# Practical prefactors of universal nuclear stopping

## Result

An ion of atomic number $Z_1$, mass $M_1$ and laboratory energy $E$ moves through a target of atoms with atomic number $Z_2$ and mass $M_2$. Its nuclear stopping cross-section per target atom and its reduced energy are

$$S_n=C_S\,\frac{Z_1Z_2M_1\,s_n(\epsilon)}{(M_1+M_2)(Z_1^{\nu}+Z_2^{\nu})},\qquad \epsilon=C_\epsilon\,\frac{M_2\,(E/\mathrm{keV})}{Z_1Z_2(M_1+M_2)(Z_1^{\nu}+Z_2^{\nu})}, \tag{1}$$

with the prefactors

- $C_S$ = 8.478 × 10⁻¹⁵ eV cm²,
- $C_\epsilon$ = 32.54.

The reduced stopping $s_n(\epsilon)$ is a dimensionless function that is the same for all ion–target pairs. In a target with $N$ atoms per unit volume, the mean energy lost to recoils per unit path is $NS_n$.

These statements hold under three premises.

**Collisions.** The ion undergoes independent, elastic, two-body collisions that obey classical non-relativistic mechanics. Each target atom is free and at rest before it is struck.

**Potential.** At separation $r$ the two atoms repel with the screened Coulomb energy

$$V(r)=\frac{Z_1Z_2e^2}{r}\,\phi\!\left(\frac ra\right),\qquad a=\frac{c_a\,a_0}{Z_1^{\nu}+Z_2^{\nu}}. \tag{2}$$

Here $a_0$ is the Bohr radius and $e^2$ stands for $q_e^2/(4\pi\varepsilon_0)$, with $q_e$ the elementary charge and $\varepsilon_0$ the vacuum permittivity. The screening length $a$ contains two assumed model parameters, $c_a$ = 0.8854 and $\nu$ = 0.23. The screening function $\phi(x)$ is smooth, positive and non-increasing for $x>0$, and it falls fast enough for the stopping integral to converge. The name "universal" denotes the premise that one function $\phi$ serves all pairs. The number $Z_1$ is the nuclear charge number of the ion, whatever its charge state in the beam.

**Target.** The atoms are placed at random, so that impact parameters are distributed uniformly over the plane normal to the ion's path. This premise excludes channelling.

Problems 1 to 4 prove (1). Problems 5 and 6 show how $s_n$ is evaluated, and Problem 7 applies the result to phosphorus in silicon.

## Problem 1. Energy transferred in one collision

Let $\theta$ be the deflection angle in the centre-of-mass frame. Show that the energy $E_c$ of the relative motion and the energy $T$ given to the target atom are

$$E_c=\frac{M_2}{M_1+M_2}\,E,\qquad T=\gamma E\sin^2\frac\theta2,\qquad \gamma=\frac{4M_1M_2}{(M_1+M_2)^2}. \tag{3}$$

**Solution.** Let $v$ be the speed of the ion, so that $E=\tfrac12M_1v^2$. The relative motion has the reduced mass $\mu=M_1M_2/(M_1+M_2)$ and the initial speed $v$. Its energy is $E_c=\tfrac12\mu v^2$, which is the first relation.

The centre of mass moves along the beam with speed $u=M_1v/(M_1+M_2)$. In its frame the target atom initially moves against the beam with speed $u$. An elastic collision preserves this speed and turns the velocity through $\theta$. Adding the velocity of the centre of mass gives the laboratory velocity of the recoil, with the component $u(1-\cos\theta)$ along the beam and a component of magnitude $u\sin\theta$ across it. Therefore

$$T=\tfrac12M_2u^2\left[(1-\cos\theta)^2+\sin^2\theta\right]=2M_2u^2\sin^2\frac\theta2 .$$

Inserting $u$ gives $2M_2u^2=\gamma E$. This is the largest possible transfer, reached in a head-on collision, where $\theta=\pi$.

## Problem 2. The reduced energy

Let $p$ be the impact parameter. Show that the charges, the masses and the energy enter the deflection angle through the two combinations

$$b=\frac pa,\qquad \epsilon=\frac{aE_c}{Z_1Z_2e^2}=\frac{a\,M_2E}{Z_1Z_2e^2(M_1+M_2)}. \tag{4}$$

**Solution.** Describe the relative position by the distance $r$ and the polar angle $\chi$. Conservation of angular momentum and of energy gives

$$\dot\chi=\frac{vp}{r^2},\qquad \dot r^2=v^2\left[1-\frac{V(r)}{E_c}-\frac{p^2}{r^2}\right].$$

The distance of closest approach $r_0$ is the zero of the bracket. Between $r_0$ and infinity the polar angle advances by $\psi=\int_{r_0}^\infty(\dot\chi/|\dot r|)\,dr$. The orbit is symmetric about the point of closest approach, so $\theta=\pi-2\psi$.

Put $x=r/a$ and $x_0=r_0/a$. By (2) and (4), $V/E_c=\phi(x)/(\epsilon x)$, and hence

$$\theta=\pi-2\psi,\qquad \psi=\int_{x_0}^\infty\frac{b\,dx}{x^2\sqrt{1-\dfrac{\phi(x)}{\epsilon x}-\dfrac{b^2}{x^2}}}. \tag{5}$$

Since $\phi$ is positive and non-increasing, the radicand rises monotonically from negative values at small $x$ to 1 at large $x$. It has a single zero $x_0$, fixed by $\epsilon$ and $b$. For a given screening function, $\theta$ is thus a function $\theta(\epsilon,b)$. The reduced energy is the energy of relative motion measured in units of the unscreened Coulomb energy at one screening length.

## Problem 3. Factorisation of the stopping cross-section

Define $S_n=\int_0^\infty T\,2\pi p\,dp$. Show that the mean nuclear energy loss per unit path is $NS_n$, and that

$$S_n=4\pi a\,Z_1Z_2e^2\,\frac{M_1}{M_1+M_2}\,s_n(\epsilon),\qquad s_n(\epsilon)=\epsilon\int_0^\infty\sin^2\frac{\theta(\epsilon,b)}{2}\;2b\,db. \tag{6}$$

**Solution.** Along a path element $dz$ in a random target, the mean number of atoms met with impact parameters between $p$ and $p+dp$ is $N\,dz\,2\pi p\,dp$. Each of them takes the energy $T(p)$. The collisions are independent, so their losses add, and the mean loss is $NS_n\,dz$.

Insert $T$ from (3) and set $p=ab$. With the definition of $s_n$ in (6),

$$S_n=\pi a^2\gamma E\int_0^\infty\sin^2\frac\theta2\;2b\,db=\pi a^2\gamma\,\frac{E}{\epsilon}\,s_n(\epsilon). \tag{7}$$

By (4) the ratio $E/\epsilon$ is independent of energy, and

$$\pi a^2\gamma\,\frac E\epsilon=\pi a^2\,\frac{4M_1M_2}{(M_1+M_2)^2}\,\frac{Z_1Z_2e^2(M_1+M_2)}{aM_2}=4\pi a\,Z_1Z_2e^2\,\frac{M_1}{M_1+M_2}.$$

This proves (6). The target mass in the numerator of $\gamma$ cancels against that in $E/\epsilon$, which leaves the ion mass $M_1$ in the numerator of $S_n$, whereas $\epsilon$ carries $M_2$. By Problem 2, the integral that defines $s_n$ contains no property of the pair other than $\epsilon$. All pairs therefore share one curve $s_n(\epsilon)$.

## Problem 4. The two prefactors

Show that (4) and (6) take the form (1), with

$$C_\epsilon=\frac{c_aa_0\cdot1\,\mathrm{keV}}{e^2}=c_a\,\frac{1\,\mathrm{keV}}{E_h},\qquad C_S=4\pi c_aa_0e^2=4\pi c_aa_0^2E_h, \tag{8}$$

where $E_h=e^2/a_0$ is the Hartree energy. Evaluate both constants.

**Solution.** Insert the screening length (2) into (4), and write $E$ as the pure number $E/\mathrm{keV}$ times 1 keV:

$$\epsilon=\frac{c_aa_0\cdot1\,\mathrm{keV}}{e^2}\;\frac{M_2\,(E/\mathrm{keV})}{Z_1Z_2(M_1+M_2)(Z_1^\nu+Z_2^\nu)}.$$

The same substitution in (6) gives

$$S_n=4\pi c_aa_0e^2\;\frac{Z_1Z_2M_1\,s_n(\epsilon)}{(M_1+M_2)(Z_1^\nu+Z_2^\nu)}.$$

The leading factors are those of (8), and their second forms follow from $e^2=E_ha_0$.

The constants needed are $a_0$ = 0.052918 nm and $e^2$ = 1.4400 eV nm, so that $E_h$ = 27.211 eV and $c_aa_0$ = 0.04685 nm. They give

- $C_\epsilon$ = 32.54,
- $C_S$ = 0.8478 eV nm² = 8.478 × 10⁻¹⁵ eV cm².

The masses enter (1) as ratios, so any common mass unit may be used. Neither prefactor depends on $\nu$ or on $\phi$. Both are proportional to $c_a$, and their ratio $C_S/C_\epsilon=4\pi e^4/(1\,\mathrm{keV})$ is independent of the screening model.

## Problem 5. The reduced stopping as a regular double integral

Define

$$w=\epsilon x_0-\phi(x_0),\qquad g(t)=\frac{\phi(x_0)-\cos t\;\phi(x_0/\cos t)}{\sin^2t},$$

and let $x_h$ be the root of $\phi(x_h)=\epsilon x_h$. Show that

$$\psi=\int_0^{\pi/2}\sqrt{\frac{w}{w+g(t)}}\;dt,\qquad s_n=\int_{x_h}^\infty\cos^2\psi\,\left[2\epsilon x_0-\phi(x_0)-x_0\phi'(x_0)\right]dx_0, \tag{9}$$

and that the integrand of $\psi$ stays finite at the turning point.

**Solution.** The vanishing of the radicand of (5) at $x_0$ gives the impact parameter in terms of the distance of closest approach:

$$b^2=x_0^2\left[1-\frac{\phi(x_0)}{\epsilon x_0}\right]=\frac{x_0w}{\epsilon}. \tag{10}$$

Thus $b=0$ at $x_0=x_h$, the closest approach in a head-on collision. For $x_0>x_h$ both $x_0^2$ and the bracket are positive and increasing, so $x_0$ can replace $b$ as the variable of integration. Differentiating (10) gives

$$\epsilon\,2b\,db=\left[2\epsilon x_0-\phi(x_0)-x_0\phi'(x_0)\right]dx_0 .$$

With $\sin(\theta/2)=\cos\psi$, the definition (6) becomes the second integral of (9).

In (5) substitute $x=x_0/\cos t$. By (10),

$$\frac{b\,dx}{x^2}=\frac{b}{x_0}\sin t\,dt=\sqrt{\frac{w}{\epsilon x_0}}\,\sin t\,dt .$$

Because $\epsilon x_0=w+\phi(x_0)$, the radicand becomes

$$\frac{w+\phi(x_0)-\cos t\;\phi(x_0/\cos t)-w\cos^2t}{\epsilon x_0}=\frac{\sin^2t\,\left[w+g(t)\right]}{\epsilon x_0}.$$

The factors $\sin t$ and $\sqrt{\epsilon x_0}$ cancel, which leaves the first integral of (9). The turning point lies at $t=0$. Expanding the numerator of $g$ to order $t^2$ gives $g(0)=\tfrac12[\phi(x_0)-x_0\phi'(x_0)]$. This is finite and positive, so the integrand is finite there.

## Problem 6. A case in closed form

Take $\phi(x)=k/x$ with a positive constant $k$, which makes $V$ an inverse-square potential. Show that the reduced stopping is independent of energy and equals

$$s_n=k\left\{\frac\pi4\left[2\,\mathrm{Si}(\pi)-\mathrm{Si}(2\pi)\right]-1\right\}, \tag{11}$$

where $\mathrm{Si}(y)=\int_0^y(\sin t/t)\,dt$ is the sine integral.

**Solution.** For this function $g=k/x_0=\phi(x_0)$ at every $t$, so $w+g=\epsilon x_0$. Write $\beta=b/x_0$. By (10), $\beta^2=w/(\epsilon x_0)$, and (9) gives $\psi=\pi\beta/2$.

Equation (10) also reads $x_0^2=b^2+k/\epsilon$. Hence $\epsilon b^2=k\beta^2/(1-\beta^2)$, and $\beta$ runs from 0 to 1 as $b$ runs from 0 to infinity. The energy drops out of (6):

$$s_n=k\int_0^1\cos^2\frac{\pi\beta}{2}\;\frac{2\beta\,d\beta}{(1-\beta^2)^2}=k\left[-1+\frac\pi2\int_0^1\frac{\sin\pi\beta}{1-\beta^2}\,d\beta\right].$$

The second form follows by parts. The boundary term $\cos^2(\pi\beta/2)/(1-\beta^2)$ vanishes at $\beta=1$ and equals 1 at $\beta=0$.

Now split $1/(1-\beta^2)$ into half the sum of $1/(1-\beta)$ and $1/(1+\beta)$. The integral of $\sin\pi\beta/(1-\beta)$ is $\mathrm{Si}(\pi)$, and that of $\sin\pi\beta/(1+\beta)$ is $\mathrm{Si}(\pi)-\mathrm{Si}(2\pi)$. Their sum gives (11), in which the factor multiplying $k$ is 0.7952. By (1), $S_n$ is then independent of energy as well.

## Problem 7. Phosphorus in silicon at 40 keV

Phosphorus ions ($Z_1$ = 15, $M_1$ = 30.97 amu) of energy 40 keV enter silicon ($Z_2$ = 14, with the single mass $M_2$ = 28.09 amu for all atoms). Model the target as a random medium with an assumed density $N$ = 5 × 10²² cm⁻³. Take the screening function of the Ziegler–Biersack–Littmark form,

$$\phi(x)=\sum_{i=1}^4A_i\,\exp(-d_ix),$$

with the following assumed model coefficients.

| $i$ | $A_i$ | $d_i$ |
|---|---|---|
| 1 | 0.18175 | 3.1998 |
| 2 | 0.50986 | 0.94229 |
| 3 | 0.28022 | 0.4029 |
| 4 | 0.02817 | 0.20162 |

Find $\epsilon$, $S_n$ and the nuclear energy loss per unit path at the incident energy. Find also the mean energy given to recoils per target atom at the entrance surface for a dose $\Phi$ = 10¹⁴ cm⁻² at normal incidence, with the target taken as unchanged by the dose.

**Solution.**

*Scales of the collision.* The charge sum is $Z_1^\nu+Z_2^\nu$ = 3.699, so (2) gives $a$ = 0.01267 nm. By (3), $E_c$ = 19.0 keV and $\gamma$ = 0.9976. A head-on collision transfers $\gamma E$ = 39.9 keV.

*Reduced energy.* The second formula of (1) gives $\epsilon$ = 0.797. For this pair, $\epsilon=1$ corresponds to a laboratory energy of 50.2 keV.

*Reduced stopping.* The root of $\phi(x_h)=\epsilon x_h$ is $x_h$ = 0.668, which puts the closest approach in a head-on collision at $ax_h$ = 0.00846 nm. Evaluate $\psi$ in (9) by the midpoint rule with 12 equal intervals in $t$, and integrate numerically over $x_0$ from $x_h$ to 40. The result is $s_n$ = 0.325. Repeating the evaluation with 8 intervals and the upper limit 20 changes it by less than one part in a thousand.

The plot below shows the integrand of $s_n$ in (9) and the transfer fraction $T/(\gamma E)=\cos^2\psi$ against $x_0$ at $\epsilon$ = 0.797, starting from the head-on collision at $x_h$ = 0.668. The transfer falls steeply as the collisions become more distant, while the integrand falls more slowly because distant collisions are more frequent. Most of the area under the integrand, and hence most of the stopping at this energy, comes from collisions in which the atoms approach to within two screening lengths.

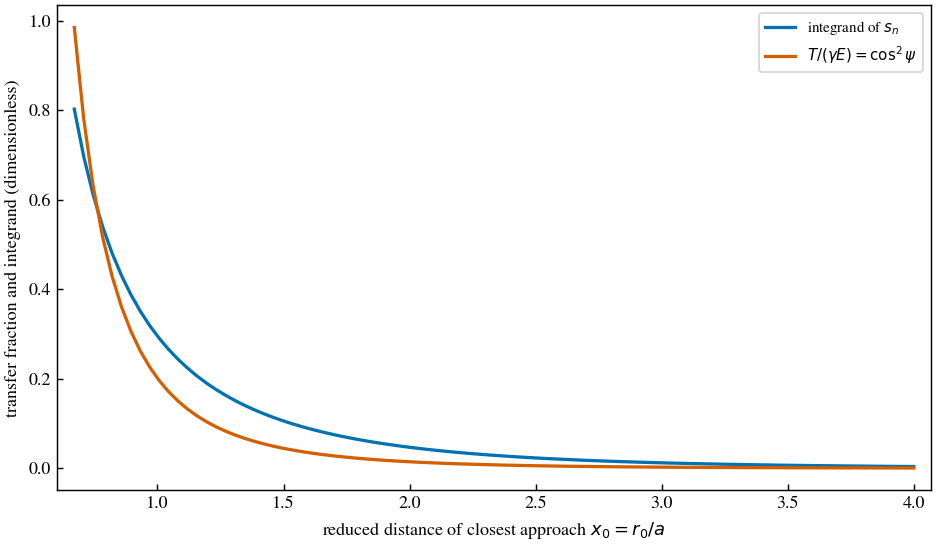

*Stopping cross-section.* The factor that multiplies $s_n$ in (1) is 2.52 × 10⁻¹³ eV cm². The model therefore gives

$S_n$ = 8.21 × 10⁻¹⁴ eV cm² per atom.

*Loss per unit path.* At the assumed density, the model's mean nuclear energy loss at the incident energy is

$NS_n$ = 410 eV/nm.

*Energy per target atom.* A surface layer of thickness $dz$ holds $N\,dz$ atoms per unit area. It is crossed by $\Phi$ incident ions per unit area, each of which gives it the mean energy $NS_n\,dz$. The density cancels in the ratio of energy to atoms, which is $\Phi S_n$. At the stated dose, the incident phosphorus ions thus give recoils a mean energy of 8.21 eV per atom of the entrance layer.